**Student:** The one-dimensional Wolf–Villain model puts each arriving particle on the landing column or a nearest neighbour, wherever it gets the most bonds. You say that in its early regime the local slope keeps growing on an infinite substrate. Which equation says so?

**Lecturer:** I take as a premise that in the early regime the coarse-grained height obeys the linear Mullins–Herring equation. With $h$ measured from the mean height and a flat start, $h(x,0)=0$,

$$h_t=-K h_{xxxx}+\eta,\qquad \langle\eta(x,t)\,\eta(x',t')\rangle=2D\,\delta(x-x')\,\delta(t-t'),$$

with $\langle\eta\rangle=0$ and $K>0$. The claim for an infinite line is

$$M(t)\equiv\langle h_x^2\rangle=\frac{D\,\Gamma(3/4)}{\pi K}\,(2Kt)^{1/4}.$$

A window of length $l\ll(2Kt)^{1/4}$ then has the width $w\simeq l\sqrt{M/12}\propto l\,t^{1/8}$.

**Student:** What is $D$ for the lattice model?

**Lecturer:** Use the column spacing, the layer height and the time to deposit one layer as units. Arrivals are independent and Poisson distributed, so $n$ columns receive a number of particles with variance $nT$ in a time $T$. The continuum noise, integrated over the same length and time, has variance $2DnT$. Hence $2D=1$. I neglect the randomness of the relocation step, which is a further premise.

**Student:** I object to the window width. The roughness exponent of this equation is $\alpha=3/2$. Shouldn't a small window have $w\propto l^{3/2}$, with no memory of time?

**Lecturer:** That would be ordinary Family–Vicsek scaling. Let us compute, and see which step of that expectation fails.

## First derivation: adding up Fourier modes

**Lecturer:** Write $h(x,t)=\int\frac{dk}{2\pi}\,h_k(t)\,e^{ikx}$. Each mode obeys $\dot h_k=-Kk^4h_k+\eta_k$, so

$$h_k(t)=\int_0^t e^{-Kk^4(t-s)}\,\eta_k(s)\,ds .$$

Define the spectrum $S$ by $\langle h_kh_{k'}\rangle=2\pi\,\delta(k+k')\,S(k,t)$. The noise is uncorrelated in time, so one time integral remains:

$$S(k,t)=2D\int_0^t e^{-2Kk^4(t-s)}\,ds=\frac{D}{K}\,\frac{1-e^{-2Kk^4t}}{k^4}.$$

A derivative in $x$ multiplies a mode by $ik$, hence

$$M(t)=\int_{-\infty}^{\infty}\frac{dk}{2\pi}\,k^2S=\frac{D}{\pi K}\int_0^\infty\frac{1-e^{-bk^4}}{k^2}\,dk,\qquad b=2Kt.$$

**Student:** There is a $1/k^2$ at small $k$. Why is that not a divergence?

**Lecturer:** The numerator starts as $bk^4$, so the integrand vanishes at $k=0$. At large $k$ it falls as $1/k^2$, which is integrable. Integrate by parts; the boundary term $-(1-e^{-bk^4})/k$ vanishes at both ends:

$$\int_0^\infty\frac{1-e^{-bk^4}}{k^2}\,dk=4b\int_0^\infty k^2e^{-bk^4}\,dk=b^{1/4}\,\Gamma(3/4).$$

The last step is the substitution $v=bk^4$. This gives the claimed $M(t)$.

**Student:** That is the slope. I asked about the window.

**Lecturer:** Define $w^2(l,t)$ as the mean of $h^2$ over a window minus the square of the mean of $h$ over that window, averaged over the noise. Averaging $e^{ikx}$ over the window gives a phase times $\sin(kl/2)/(kl/2)$. Therefore

$$w^2(l,t)=\frac1\pi\int_0^\infty S(k,t)\left[1-\left(\frac{\sin(kl/2)}{kl/2}\right)^2\right]dk .$$

The bracket is at most $k^2l^2/12$ and approaches that value as $l\to0$. Since $k^2S$ is integrable, dominated convergence gives

$$\frac{w^2}{l^2}\to\frac1{12}\,\frac1\pi\int_0^\infty k^2S\,dk=\frac{M}{12}.$$

Rescaling $k$ by $(2Kt)^{1/4}$ shows that $w^2/(l^2M)$ depends on $l/(2Kt)^{1/4}$ alone. The limit is therefore reached whenever this ratio tends to zero, whether $l$ shrinks or $t$ grows.

**Student:** So where did my $l^{3/2}$ go wrong?

**Lecturer:** It assumed that a small window sees a stationary surface. Replace $S$ by its stationary form $D/(Kk^4)$. The slope integral then contains $\int dk/k^2$, which diverges at small $k$. Time supplies the lower cutoff, at $k\sim(2Kt)^{-1/4}$. Long waves tilt the window, and the tilt keeps growing.

**Student:** Then is $\alpha=3/2$ wrong?

**Lecturer:** No, it describes the whole surface. On a ring of length $L$ the allowed wavenumbers are $2\pi n/L$. Leaving out $n=0$, the stationary width follows from

$$W_{\rm sat}^2=\frac1L\sum_{n\ne0}\frac{D}{K}\left(\frac{L}{2\pi n}\right)^4=\frac{2\zeta(4)}{(2\pi)^4}\,\frac{D L^3}{K}.$$

So $W_{\rm sat}\propto L^{3/2}$. The slope on the ring also saturates, at

$$M_{\rm sat}=\frac1L\sum_{n\ne0}\frac DK\left(\frac{L}{2\pi n}\right)^2=\frac{DL}{12K}.$$

The unlimited growth thus belongs to the infinite line.

**Student:** And before saturation?

**Lecturer:** The same integration by parts gives the global width,

$$W^2(t)=\frac{D}{\pi K}\int_0^\infty\frac{1-e^{-bk^4}}{k^4}\,dk=\frac{D\,\Gamma(1/4)}{3\pi K}\,(2Kt)^{3/4}.$$

With $\xi=(2Kt)^{1/4}$ this reads $W\propto\xi^{3/2}$, while a small window has $w\propto l\,\xi^{1/2}$. The exponent of $l$ is $1$, not $3/2$. The difference of $1/2$ appears as a power of $\xi$, and hence as $t^{1/8}$. This is anomalous scaling.

**Student:** What happens on a two-dimensional surface?

**Lecturer:** Replace $\partial_x^4$ by $\nabla^4$ and $\delta(x-x')$ by its two-dimensional counterpart. The measure changes to $k\,dk/(2\pi)$, and large $k$ now needs a cutoff $\Lambda$:

$$\langle|\nabla h|^2\rangle=\frac{D}{2\pi K}\int_0^\Lambda\frac{1-e^{-2Kk^4t}}{k}\,dk .$$

Set $v=2Kk^4t$, so that $dk/k=dv/(4v)$, and let $y=2Kt\Lambda^4$. Then

$$\langle|\nabla h|^2\rangle=\frac{D}{8\pi K}\left[\ln y+\gamma+E_1(y)\right],\qquad E_1(y)=\int_y^\infty\frac{e^{-v}}{v}\,dv,$$

where $\gamma$ is Euler's constant. Since $E_1(y)\to0$ at large $y$, the growth is $\frac{D}{8\pi K}\ln t$ plus a constant.

## Second derivation: the height covariance in real space

**Student:** All of this hangs on one spectrum. If you made a mistake there, every line inherits it.

**Lecturer:** Then let us drop the spectrum. Take the covariance $C(r,t)=\langle h(x+r,t)\,h(x,t)\rangle$. Each of the two heights contributes $-K\partial_r^4C$, and the white noise contributes its strength at coincident points:

$$C_t=-2KC_{rrrr}+2D\,\delta(r),\qquad C(r,0)=0.$$

Translation invariance gives $C_{rr}=-\langle h_x(x+r)\,h_x(x)\rangle$, so $M=-C_{rr}(0,t)$.

**Student:** A delta function in a fourth-order equation. How smooth is $C$ at the origin?

**Lecturer:** $C$, $C_r$ and $C_{rr}$ are continuous there, and $C_{rrr}$ jumps. Use the Laplace transform $\hat C(r,p)=\int_0^\infty e^{-pt}C\,dt$:

$$\frac p2\,\hat C+K\,\hat C_{rrrr}=\frac{D}{p}\,\delta(r).$$

Away from the origin the solutions are $e^{\lambda r}$ with $K\lambda^4=-p/2$. For $r>0$ the decaying ones have $\lambda=q(-1\pm i)$. Since $(-1\pm i)^4=-4$, we need $8Kq^4=p$. An even function with zero slope at the origin is then

$$\hat C=A\,e^{-q|r|}\left(\cos qr+\sin q|r|\right).$$

Differentiating for $r>0$ and letting $r\to0^+$ gives

$$\hat C_{rr}(0)=-2Aq^2,\qquad \hat C_{rrr}(0^+)=4Aq^3.$$

The third derivative is odd, so its jump is $8Aq^3$. Integrating the equation across the origin yields $8KAq^3=D/p$, hence

$$A=\frac{D}{8Kq^3p},\qquad \hat M=2Aq^2=\frac{D}{4Kqp}=\frac D4\left(\frac{8}{K^3}\right)^{1/4}p^{-5/4}.$$

The transform of $t^{1/4}$ is $\Gamma(5/4)\,p^{-5/4}$, and $4\Gamma(5/4)=\Gamma(1/4)$. So

$$M(t)=\frac{D\,(8Kt)^{1/4}}{K\,\Gamma(1/4)}.$$

**Student:** That is not your earlier formula. It has $\Gamma(1/4)$ below the line instead of $\Gamma(3/4)$ above it.

**Lecturer:** Use the reflection formula $\Gamma(1/4)\,\Gamma(3/4)=\pi\sqrt2$. It gives

$$\frac{(8Kt)^{1/4}}{\Gamma(1/4)}=\frac{(8Kt)^{1/4}\,\Gamma(3/4)}{\pi\sqrt2}=\frac{(2Kt)^{1/4}\,\Gamma(3/4)}{\pi},$$

and the two results are identical.

**Student:** Does this route also give the window width, without borrowing the first one's formula?

**Lecturer:** Yes, and it gives a correction too. The jump condition $2KC_{rrr}(0^+)=D$ holds at every $t>0$. The mean-square height difference $G(r,t)=2[C(0,t)-C(r,t)]$ therefore begins, for $r>0$, as

$$G=M r^2-\frac{D}{6K}\,r^3+\dots$$

The variance within a window is half the average of $G$ over all pairs of points in it:

$$w^2=\frac1{l^2}\int_0^l(l-r)\,G(r,t)\,dr=\frac{M l^2}{12}-\frac{D}{6K}\,\frac{l^3}{20}+\dots$$

The second term divided by the first is

$$\frac{D\,l}{10KM}=\frac{\pi}{10\,\Gamma(3/4)}\,\frac{l}{(2Kt)^{1/4}},$$

which vanishes for $l\ll(2Kt)^{1/4}$. Here is your $l^{3/2}$, by the way: the term in $w^2$ that carries $l^3$ and no time is present, but it is subdominant.

**Student:** Can the covariance handle two dimensions as well? There the slope variance at a point needed a cutoff.

**Lecturer:** Keep the two points a small distance $r$ apart instead of cutting off $k$. Let $V(r,t)=\langle\nabla h(\mathbf x+\mathbf r)\cdot\nabla h(\mathbf x)\rangle=-\nabla^2C$. With $K\kappa^4=p/2$ the transformed equation is

$$(\nabla^4+\kappa^4)\,\hat C=\frac{D}{Kp}\,\delta(\mathbf r).$$

Factor the operator as $(-\nabla^2+i\kappa^2)(-\nabla^2-i\kappa^2)$. The decaying functions

$$\phi_\pm=\frac{1}{2\pi}K_0\!\left(e^{\pm i\pi/4}\kappa r\right),\qquad(-\nabla^2\pm i\kappa^2)\,\phi_\pm=\delta(\mathbf r),$$

contain the modified Bessel function $K_0$, which is not the coefficient $K$. They give

$$\hat C=\frac{D}{Kp}\,\frac{\phi_--\phi_+}{2i\kappa^2},\qquad \hat V=\frac{D}{2Kp}\,(\phi_++\phi_-)=\frac{D}{2\pi Kp}\,\mathrm{Re}\,K_0\!\left(e^{i\pi/4}\kappa r\right).$$

For small $\kappa r$ the real part tends to $-\ln(\kappa r/2)-\gamma$. Since $-\ln p/p$ is the transform of $\ln t+\gamma$, we obtain for $r\ll(2Kt)^{1/4}$

$$V(r,t)\simeq\frac{D}{8\pi K}\left[\ln(2Kt)-4\ln\frac r2-3\gamma\right].$$

The constant depends on the separation $r$, as that of the first derivation depends on the cutoff $\Lambda$. The coefficient of $\ln t$ is again $D/(8\pi K)$.

## Back to the columns

**Student:** Columns have no derivative. What does $M$ mean for them?

**Lecturer:** The mean-square height step between neighbours. Put the linear equation on the lattice by replacing $\partial_x^2$ with the second difference. Its eigenvalue is $-\mu$, with $\mu(k)=4\sin^2(k/2)$, and the argument of the first derivation gives

$$M_{\rm lat}=\frac{D}{\pi K}\int_0^\pi\frac{1-e^{-2Kt\mu^2}}{\mu}\,dk .$$

Take an assumed $K=5$ in lattice units, and a window of $4$ column spacings. For the window I use the continuum formulas, once with the two terms above and once with the full integral over $k$.

| Layers deposited | $(2Kt)^{1/4}$ | $M$, formula | $M_{\rm lat}$ | $w$, two terms | $w$, full integral |
|---|---|---|---|---|---|
| 1000 | 10 | 0.3901 | 0.3897 | 0.683 | 0.685 |
| 16000 | 20 | 0.7801 | 0.7799 | 0.993 | 0.994 |

**Student:** The time rises by a factor of 16 and $M$ doubles. But $w$ rises by a factor of 1.45, and $\sqrt2$ is 1.41.

**Lecturer:** The negative $l^3$ term does not depend on time, so it takes a larger share of $w^2$ at the earlier time. As $l/(2Kt)^{1/4}\to0$ its share vanishes and the factor tends to $\sqrt2$. These numbers belong to the linear model with the assumed $K$; they do not determine $K$ from the Wolf–Villain rule.

Small windows follow the straight lines $w=l\sqrt{M/12}$, and the later line lies higher, so even a small window remembers the time; wide windows fall below these lines. The plot shows $w$ from the full continuum integral against $l$, after 1000 and 16000 layers, with $K=5$ and $2D=1$ held fixed.

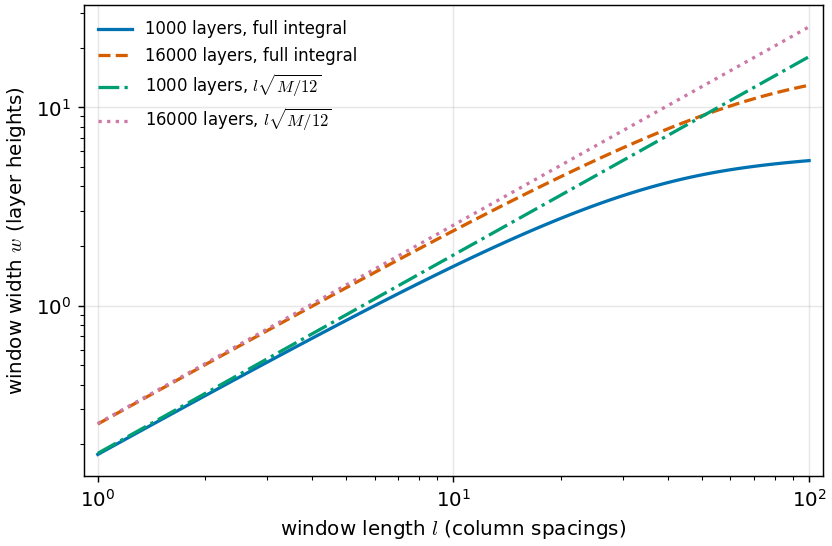

## What each route assumes

**Student:** Then tell me what I must accept before I believe either derivation.

**Lecturer:** Both share these premises:

- The growth is linear, with constant $K>0$, throughout the time considered.
- The start is flat and the substrate is infinite. The ring sums are separate, stationary results.
- The noise has zero mean and is white in space and time. Only its second moment enters, so it need not be Gaussian.

The mode route assumes in addition:

- The surface can be decomposed into Fourier modes that evolve independently.
- In one dimension the $k$ integral may run to infinity, since it converges. In two dimensions a cutoff $\Lambda$ is imposed, and the logarithmic law holds for $2Kt\Lambda^4\gg1$.

The covariance route assumes in addition:

- The statistics are translation invariant, so that $C$ depends on the separation alone and obeys a closed equation.
- $\hat C$ decays at large separation. In one dimension its first two derivatives are continuous at the origin, and the noise fixes the jump of the third.
- In two dimensions the slopes are compared at a fixed nonzero separation $r\ll(2Kt)^{1/4}$.

**Student:** So the first route sums the waves, and the second solves a boundary problem at zero separation.

**Lecturer:** Yes, and both give $M\propto t^{1/4}$ with the same prefactor. The local width therefore grows as $l\,t^{1/8}$ in one dimension, while in two dimensions the slope variance grows as $\frac{D}{8\pi K}\ln t$.